# Does $W=(1+F)/2$ for a short tube carry over to a cup-shaped cryopanel?

**Question.** I want to estimate how well a cup-shaped cryopanel captures N₂ in free molecular flow. The cup is a cylinder with an open mouth and a closed base, and I assume a sticking coefficient of 0.6 everywhere inside. My notes contain the balance $J_i=E_i+(1-s_i)\sum_j F_{ij}J_j$, a formula for the view factor $F$ between coaxial discs, and the tube estimate $W=(1+F)/2$, all without proof. Where do they come from, and how do I use them for the cup?

---

**Answer.** The tube estimate is the view-factor balance with the whole side wall treated as one zone. The same balance, with sticking walls and a closed base, gives the cup.

## Premises

1. The flow is steady, and molecules do not collide with each other inside the vessel.
2. Every molecule leaving a surface follows the cosine law: the probability of leaving into solid angle $d\Omega$ at angle $\theta$ to the normal is $\cos\theta\,d\Omega/\pi$, whatever its earlier path.
3. A molecule hitting surface $i$ sticks with a fixed probability $s_i$ and is otherwise re-emitted.
4. The surfaces form a closed enclosure. Each is a zone with uniform outgoing flux density $J_i$ (molecules per area and time).

An opening counts as a surface with $s=1$, because whatever reaches it leaves. If gas enters there, its source term $E$ is the entering flux density.

## Step 1: the balance

Let $F_{ij}$ be the fraction of molecules leaving zone $i$ that next hit zone $j$. An element $dA_j$ at distance $d$ from $dA_i$ covers the solid angle $\cos\theta_j\,dA_j/d^2$, so for mutually visible elements

$$A_iF_{ij}=\int_{A_i}\!\int_{A_j}\frac{\cos\theta_i\cos\theta_j}{\pi d^2}\,dA_j\,dA_i .$$

Pairs that cannot see each other contribute zero. The integral is symmetric in $i$ and $j$, which proves reciprocity:

$$A_iF_{ij}=A_jF_{ji}.$$

Zone $i$ receives $\sum_jA_jF_{ji}J_j=A_i\sum_jF_{ij}J_j$ molecules per time. A fraction $1-s_i$ of them is re-emitted. Dividing by $A_i$ and adding the source gives

$$J_i=E_i+(1-s_i)\sum_jF_{ij}J_j .$$

Since the enclosure is closed, $\sum_jF_{ij}=1$.

## Step 2: coaxial discs

Let the discs have radii $R_1,R_2$ and lie in the planes $z_1$ and $z_2=z_1+h$. Both rims lie on one sphere, whose centre is the point of the axis equidistant from the rims. Put $z=0$ there and call the sphere's radius $\rho$, so that $R_1^2=\rho^2-z_1^2$ and $R_2^2=\rho^2-z_2^2$.

**Replace discs by caps.** Let cap 1 be the part of the sphere with $z<z_1$, and cap 2 the part with $z>z_2$. Suppose cap 1 emits diffusely with flux density $J$. The flux per projected area and solid angle is then $J/\pi$, and it stays constant along a collisionless straight path. Any path crossing disc 1 towards larger $z$ leads back to cap 1. Disc 1 therefore passes on the same flux as if it emitted diffusely with $J$ itself. Every path from cap 1 to cap 2 crosses both discs, and every path through both discs ends on cap 2. Hence

$$A_1F_{12}=S_1F_{\text{cap 1}\to\text{cap 2}},$$

where $S_1$ and $S_2$ are the cap areas.

**Evaluate on the sphere.** A chord of length $d$ makes the same angle with both inward normals, with cosine $d/(2\rho)$. The kernel is therefore constant:

$$\frac{\cos\theta_1\cos\theta_2}{\pi d^2}=\frac{1}{4\pi\rho^2}.$$

The cap areas are $S_1=2\pi\rho(\rho+z_1)$ and $S_2=2\pi\rho(\rho-z_2)$, so

$$\pi R_1^2F_{12}=\frac{S_1S_2}{4\pi\rho^2}=\pi P,\qquad P=(\rho+z_1)(\rho-z_2).$$

**Eliminate the sphere.** Define $Q=(\rho-z_1)(\rho+z_2)$. Then

$$PQ=R_1^2R_2^2,\qquad P+Q=2\rho^2-2z_1z_2=R_1^2+R_2^2+h^2,\qquad Q-P=2\rho h>0.$$

Thus $P$ is the smaller root of a quadratic with known coefficients. Dividing by $R_1^2$ gives

$$F_{12}=\frac{X-\sqrt{X^2-4R_2^2/R_1^2}}{2},\qquad X=1+\frac{h^2+R_2^2}{R_1^2}.$$

For equal radii $R$ and $x=h/R$, we have $X=2+x^2$, and the result is a perfect square:

$$f(x)=\left(\frac{\sqrt{x^2+4}-x}{2}\right)^2 .$$

## Step 3: the single-zone tube

Take a tube of radius $R$ and length $L$, with $\lambda=L/R$ and $F=f(\lambda)$. Gas enters at end 0 with uniform, cosine-distributed flux density $J_0$. None enters at the other end, and the wall does not stick.

Each end has area $A=\pi R^2$ and sends a fraction $1-F$ to the wall, whose area is $2\lambda A$. Reciprocity gives the view factor from the wall to either end:

$$q=\frac{1-F}{2\lambda}=\frac{\sqrt F}{2}.$$

The second form follows from $1-f(x)=x\sqrt{f(x)}$. The wall sees itself with factor $1-2q$, so its balance is

$$J_w=qJ_0+(1-2q)J_w\quad\Rightarrow\quad J_w=\tfrac12J_0 .$$

The far end receives $FJ_0$ directly and $(1-F)J_w$ from the wall. The transmission probability is therefore

$$\boxed{W=F+\frac{1-F}{2}=\frac{1+F}{2}}$$

**The long-tube limit.** As $\lambda\to\infty$, $F\to0$ and $W\to\frac12$. This limit comes from the zoning. Divide the wall into $N$ equal rings and let each become very long compared with $R$. The disc factor across a whole ring then vanishes, so gas passing from one ring to another reaches only the adjacent one, with exchange area $A$. The balances become $2J_i=J_{i-1}+J_{i+1}$ with $J_{N+1}=0$ at the exit. Their solution is linear in $i$, and

$$W\to\frac{J_N}{J_0}=\frac{1}{N+1}.$$

One zone gives $\frac12$, and finer division lowers the limit towards zero. The one-zone formula should not be used for long tubes.

## Step 4: the cup

Now close the far end with a base, and let wall and base both have sticking coefficient $s$. Write $r=1-s$. Neither surface has a source of its own, so desorption of captured gas is excluded. The balances are

$$J_w=r\left[qJ_0+qJ_b+(1-2q)J_w\right],\qquad J_b=r\left[FJ_0+(1-F)J_w\right].$$

Insert the second into the first and collect $J_w$:

$$\frac{J_w}{J_0}=\frac{rq(1+rF)}{s+rq\left[2-r(1-F)\right]} .$$

The flux density returning to the mouth is

$$FJ_b+(1-F)J_w=rF^2J_0+(1-F)(1+rF)J_w .$$

What does not return is captured, so the capture probability is

$$\boxed{P_c=1-rF^2-\frac{rq(1-F)(1+rF)^2}{s+rq\left[2-r(1-F)\right]}}$$

Three checks follow directly:

- For $s=1$, $P_c=1$.
- For $s=0$, $P_c=0$.
- For a vanishingly shallow cup, $F\to1$ and $P_c\to s$, the value for a flat disc.

So $(1+F)/2$ itself does not carry over to your cup. It answers a different case, with a non-sticking wall and a fully absorbing far end.

## Step 5: checking the single wall zone

To test the uniform-wall premise, divide the wall into $N$ rings of width $wR$, with $w=\lambda/N$. Molecules that cross one cross-section of the cylinder but not the next land on the ring between them. The fractions going from mouth and base to ring $i$ are therefore

$$a_i=f((i-1)w)-f(iw),\qquad b_i=f((N-i)w)-f((N-i+1)w).$$

Applying the same subtraction at both rings gives the ring-to-ring exchange areas. Closure fixes the self-exchange. Together, in units of $A$, they are $2w\,\delta_{ij}-K_{ij}$ with

$$K_{ij}=2f(|i-j|w)-f(|i-j-1|w)-f(|i-j+1|w).$$

Each ring has area $2wA$. Eliminating $J_b=r(FJ_0+b^{T}J)$ from the ring balances leaves

$$\left(2ws\,\mathbf 1+rK-r^2bb^{T}\right)J=r\,u\,J_0,\qquad u=a+rFb,$$

$$P_c=1-rF^2-\frac{u^{T}J}{J_0}.$$

For $N=1$ this is the boxed cup formula. The base remains one zone for every $N$.

## Numerical illustration: N₂ and your cup

Take a model cup of radius 50 mm and depth 100 mm, with the assumed sticking coefficient 0.6. In front of it is Maxwellian N₂ (molecular mass 28.0 amu) at 300 K and 10⁻⁴ Pa, undisturbed by the capture.

The geometry gives $\lambda=$ 2.0, $F=$ 0.172 and $q=$ 0.207. The mean speed is $\bar v=\sqrt{8k_BT/(\pi m)}=$ 476 m/s. The entering flux density is $J_0=n\bar v/4$ with $n=p/(k_BT)$, so the pumping speed is $S=P_cA\bar v/4$.

| Wall zones | $P_c$ | $S$ (m³/s) |
|---|---|---|
| 1 | 0.882 | 0.825 |
| 5 | 0.862 | 0.806 |
| 10 | 0.861 | 0.805 |

The 5-ring and 10-ring capture probabilities agree within 1 percent. The single-zone value lies above both, because it spreads the re-emission evenly over the wall instead of letting the more strongly exposed part near the mouth return more gas.

With 10 rings, the cup captures $nS=$ 1.94 × 10¹⁶ molecules per second. Its capture probability of 0.861 exceeds the 0.6 of a flat disc filling the same mouth: a molecule that fails to stick at first can hit the inside again before it escapes.

Compared with the 10-ring result, the single-zone capture probability is increasingly too high as the cup gets deeper. Both are plotted against the depth $L$ for a fixed radius of 50 mm and a sticking coefficient of 0.6, with the flat disc as a reference. The 10-ring curve rises well above the flat disc and then levels off, so extra depth eventually gains little, while the single-zone curve keeps climbing.

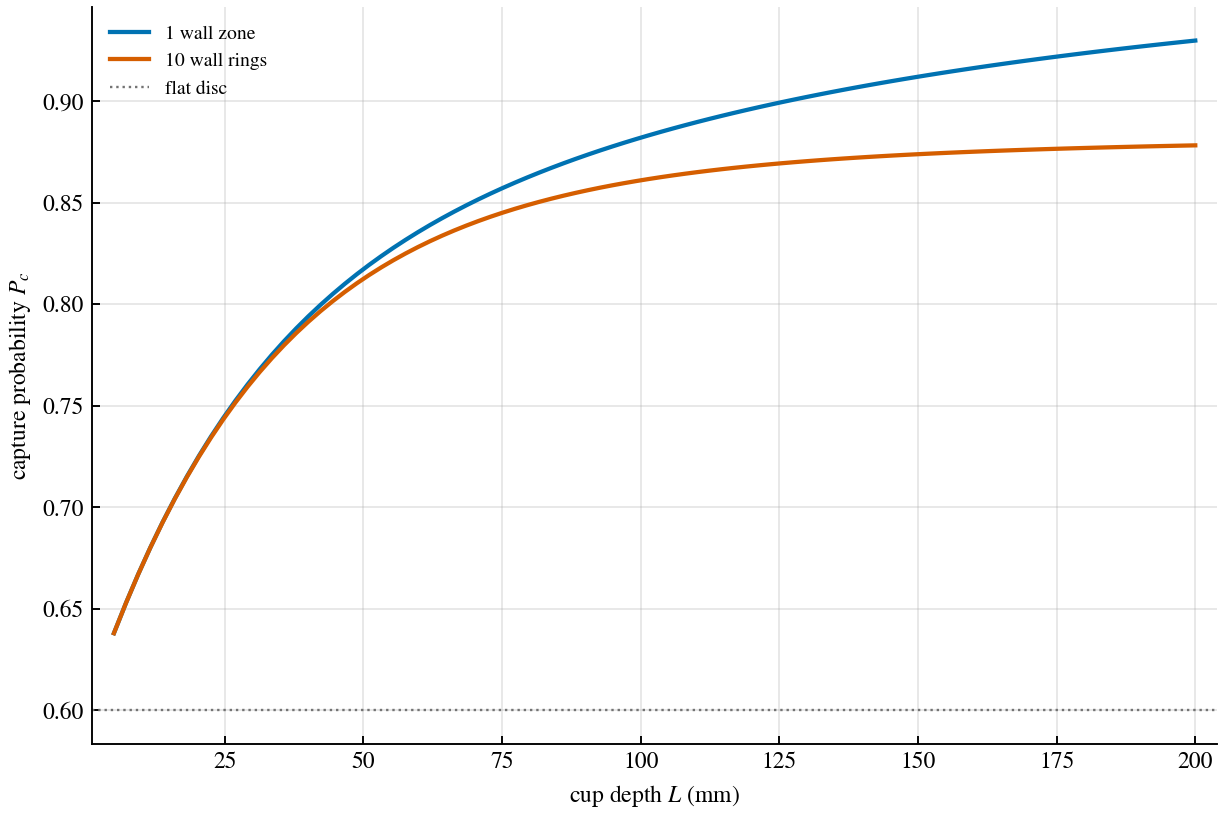

